# Cumulants of the Cu–O bond in Cu₂O: limits, scaling and crossovers

EXAFS measures the distribution of the distance $r$ between two atoms, whereas a lattice constant gives the distance $R_c$ between their mean positions. The two can change with temperature in opposite directions. The scaling below shows when they do.

## Premises and dimensionless groups

Let $x=r-r_0$ be the bond extension from the minimum of an effective one-dimensional potential

$$V(x)=\tfrac12 k_0x^2-k_3x^3,\qquad k_0,k_3>0 .$$

The cumulants are $C_1=\langle r\rangle=r_0+\delta C_1$, $C_2=\langle (r-C_1)^2\rangle$ and $C_3=\langle (r-C_1)^3\rangle$. The relative coordinate has the reduced mass $\mu$, with $\omega=\sqrt{k_0/\mu}$ and $\theta=\hbar\omega/k_B$.

Classically, $k_0$, $k_3$ and $k_BT$ contain two units, energy and length. They therefore form one group,

$$\lambda=\frac{k_3^2k_BT}{k_0^3}.$$

Quantum motion adds $y=\theta/2T$. Perpendicular motion with spring constant $k_\perp$ adds $k_\perp/k_0$ and $b=3k_3R/k_0$, where $R$ is a fixed reference bond length.

## Classical regime: small and large $\lambda$

Scale $x$ by $\sqrt{k_BT/k_0}$ to $s$, and set $g=\sqrt\lambda$. The weight is $\exp(-s^2/2+gs^3+js)$, with a source $j$ that is finally set to zero. The integral of the derivative of this weight is zero if the boundary term at the barrier top is dropped. Hence the scaled cumulants obey

$$\kappa_1=j+3g(\kappa_2+\kappa_1^2).$$

Since $\kappa_{n+1}=d\kappa_n/dj$, differentiation at $j=0$ gives

$$\kappa_2=1+3g(\kappa_3+2\kappa_1\kappa_2),\quad
\kappa_3=3g(\kappa_4+2\kappa_2^2+2\kappa_1\kappa_3),$$

and $\kappa_4=108g^2$ to leading order. Solving by powers of $g$ and restoring units yields

$$\delta C_1=\frac{3k_3k_BT}{k_0^2}(1+45\lambda),\quad
C_2=\frac{k_BT}{k_0}(1+36\lambda),\quad
C_3=\frac{6k_3(k_BT)^2}{k_0^3}(1+144\lambda).$$

The ratio of cumulants is then

$$\rho\equiv\frac{\delta C_1C_2}{C_3}=\tfrac12(1-63\lambda)+O(\lambda^2).$$

The potential has its maximum at $x=k_0/3k_3$, with height $k_0^3/(54k_3^2)$. At $\lambda=1/54$ the thermal energy equals this barrier. The expansion therefore belongs to $\lambda\ll1/54$; for larger $\lambda$ the cubic potential no longer confines the bond.

## Quantum regime: small and large $\theta/T$

To zeroth order in $k_3$,

$$C_2=\sigma_0^2\coth y,\qquad \sigma_0^2=\frac{\hbar\omega}{2k_0}=\frac{\hbar}{2\mu\omega}.$$

The mean force vanishes in equilibrium, so $k_0\langle x\rangle=3k_3\langle x^2\rangle$ and, to first order, $\delta C_1=3k_3C_2/k_0$.

For $C_3$, let $\tau$ be imaginary time in units of inverse energy and $\beta=1/k_BT$. The harmonic correlation function is

$$D(\tau)=\sigma_0^2\,\frac{\cosh(y-\hbar\omega\tau)}{\sinh y}.$$

The cubic term can be paired with three factors $x$ in $3!$ ways:

$$C_3=6k_3\int_0^\beta D^3\,d\tau=\frac{2k_3\sigma_0^4}{k_0}\,(3\coth^2y-2).$$

It follows that

$$\rho=\frac{3\coth^2y}{2(3\coth^2y-2)}.$$

| Quantity | High $T$ ($y\ll1$) | Low $T$ ($y\gg1$) |
|---|---|---|
| $C_2$ | $(k_BT/k_0)(1+y^2/3)$ | $\sigma_0^2(1+2e^{-\theta/T})$ |
| $C_3$ | $6k_3(k_BT)^2/k_0^3\,(1+y^4/15)$ | $(2k_3\sigma_0^4/k_0)(1+12e^{-\theta/T})$ |
| $\rho$ | $\tfrac12(1+2y^2/3)$ | $\tfrac32(1-8e^{-\theta/T})$ |

The two limiting lines for $C_2$ meet at $T=\theta/2$. The ratio passes its midpoint, $\rho=1$, when $\coth^2y=4/3$, which gives

$$T_\rho=\frac{\theta}{2\ln(2+\sqrt3)}.$$

At high temperature the quantum correction raises $\rho$ and the anharmonic one lowers it. Setting $2y^2/3=63\lambda$ gives their crossover:

$$T_\times=\left(\frac{\theta^2k_0^3}{6\cdot63\,k_Bk_3^2}\right)^{1/3}.$$

## Small and large photoelectron wavenumber

Let $k$ be the photoelectron wavenumber, and take the thermal average of $e^{2ikr}$ alone. Its logarithm has the real part $-2k^2C_2$ and the phase $2kC_1-\tfrac43k^3C_3$, to first order in $k_3$. The shift $\delta C_1$ dominates the anharmonic phase at small $k$ and $C_3$ dominates at large $k$. The two contributions cancel at

$$k_\times=\sqrt{\frac{3\rho}{2C_2}},$$

where the thermal amplitude factor is $e^{-3\rho}$.

## Perpendicular motion

Let $u_\perp$ be the relative displacement perpendicular to the mean bond axis. Its two components are independent Gaussians, and $M=\langle u_\perp^2\rangle$ is their total variance. Take $u_\perp$ to be independent of $r$, with $u_\perp<r$. The projection on the axis is $\sqrt{r^2-u_\perp^2}$, whose mean is $R_c$. Expanding with $\langle u_\perp^4\rangle=2M^2$ gives

$$R_c=C_1-\frac{M}{2C_1}\left[1+\frac{C_2}{C_1^2}+\frac{M}{2C_1^2}+\dots\right].$$

Written in terms of $R_c$, the second-order terms in $M$ cancel:

$$\langle r\rangle-R_c=\frac{M}{2R_c}\left[1+\frac{C_2}{R_c^2}+\dots\right].$$

The small parameters are $M/R_c^2$ and $C_2/R_c^2$. To leading order, the mean distance exceeds the distance of mean positions by $M/2R_c$.

## When does the lattice contract?

Give each perpendicular component the mass $\mu$, so that $\theta_\perp=\theta\sqrt{k_\perp/k_0}$ and $M=(k_B\theta_\perp/k_\perp)\coth(\theta_\perp/2T)$. With $E(z)=(z/\sinh z)^2$, differentiation at leading order gives

$$\frac{dR_c}{dT}=\frac{3k_3k_B}{k_0^2}E\!\left(\frac{\theta}{2T}\right)-\frac{k_B}{k_\perp R}E\!\left(\frac{\theta_\perp}{2T}\right).$$

At high temperature both $E\to1$, and the sign changes at

$$k_\perp^*=\frac{k_0^2}{3k_3R}=\frac{k_0}{b}.$$

At low temperature $E(\theta/2T)\to(\theta/T)^2e^{-\theta/T}$, so the softer motion wins. Because $E(z)$ falls with $z$ and $z\coth z$ rises with $z$, three regimes follow for $b>1$:

- **$k_\perp<k_\perp^*$:** $R_c$ contracts at every $T>0$.
- **$k_\perp^*<k_\perp<k_0$:** $R_c$ contracts at low $T$, passes one minimum, then expands.
- **$k_\perp\ge k_0$:** $R_c$ expands at every $T>0$.

## Numbers for Cu–O

In the cuprite structure, Cu lies a quarter of the way along the cube diagonal from an O atom, so $R_c=\sqrt3\,a/4$. The compiled value $a=$ 4.27014 Å at 300 K (Rimmer 2014) gives $R=$ 1.849 Å.

The force constants are assumed model parameters: $k_0=$ 12 eV/Å², $k_3=$ 8 eV/Å³ and $k_\perp=$ 2.5 eV/Å². The masses are 63.546 amu for Cu and 15.999 amu for O. The model then has $\theta=$ 727 K, $\theta_\perp=$ 332 K and $b=$ 3.70.

The first-order formulas give the following values, with $\alpha=R^{-1}dR_c/dT$:

| $T$ (K) | $C_2$ (Å²) | $\delta C_1$ (Å) | $C_3$ (Å³) | $\rho$ | $M/2R$ (Å) | $\alpha$ (1/K) |
|---|---|---|---|---|---|---|
| 100 | 0.00261 | 0.00523 | 9.16 × 10⁻⁶ | 1.49 | 0.00333 | −4.04 × 10⁻⁶ |
| 300 | 0.00312 | 0.00624 | 2.07 × 10⁻⁵ | 0.939 | 0.00615 | −4.25 × 10⁻⁶ |
| 600 | 0.00482 | 0.00965 | 7.49 × 10⁻⁵ | 0.621 | 0.0115 | −2.95 × 10⁻⁶ |

The crossovers of the model are:

- **Quantum to classical ratio:** $T_\rho=$ 276 K.
- **Quantum to anharmonic correction:** $T_\times=$ 759 K.
- **Thermal energy equal to the barrier:** $T=$ 5800 K.
- **Phase cancellation at 300 K:** $k_\times=$ 21.2 Å⁻¹, with amplitude factor 0.0599.
- **Contraction to expansion:** $k_\perp^*=$ 3.24 eV/Å².

The chosen $k_\perp$ lies below $k_\perp^*$. The bond length $\langle r\rangle$ therefore grows on heating while $R_c$, and with it $a$, shrinks. With a stiffer assumed value of 5 eV/Å², the model enters the middle regime and $R_c$ has its minimum at 231 K.

Temperature is varied in the plot of $\alpha$ for three values of $k_\perp$, with $k_0=$ 12 eV/Å² and $k_3=$ 8 eV/Å³ held fixed. The curve for $k_\perp=$ 2.5 eV/Å² stays below zero and the one for $k_\perp=k_0$ stays above it. For $k_\perp=$ 5 eV/Å², $\alpha$ changes from negative to positive at the minimum of $R_c$.

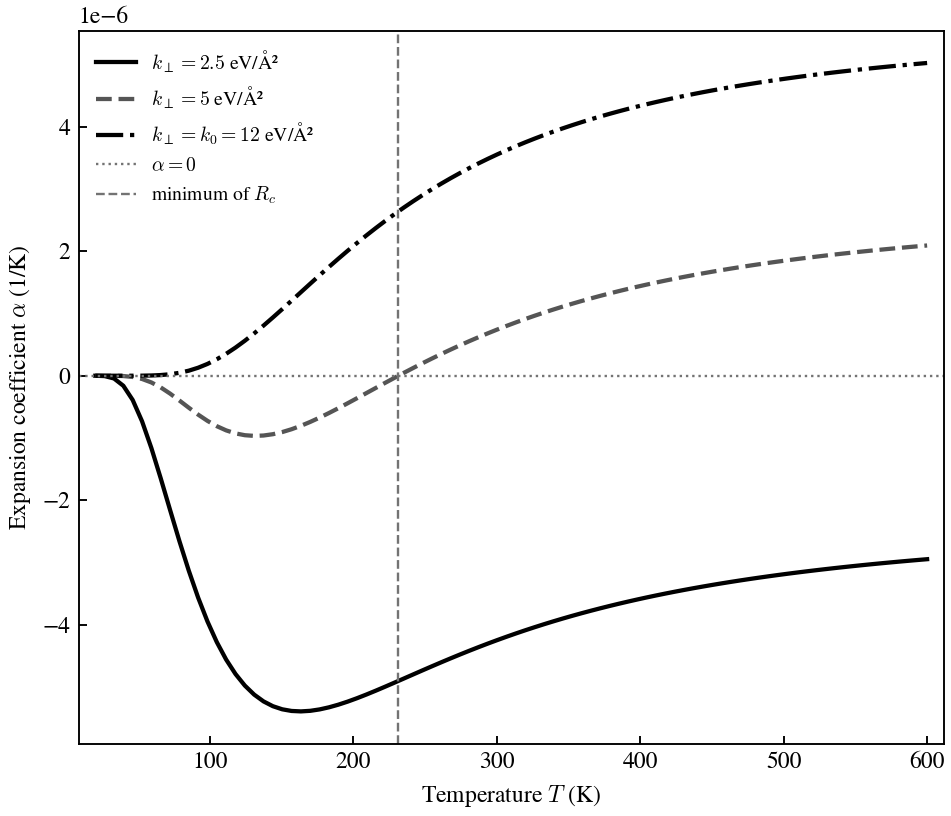

At 600 K the classical correction $144\lambda$ to $C_3$ is 0.276. 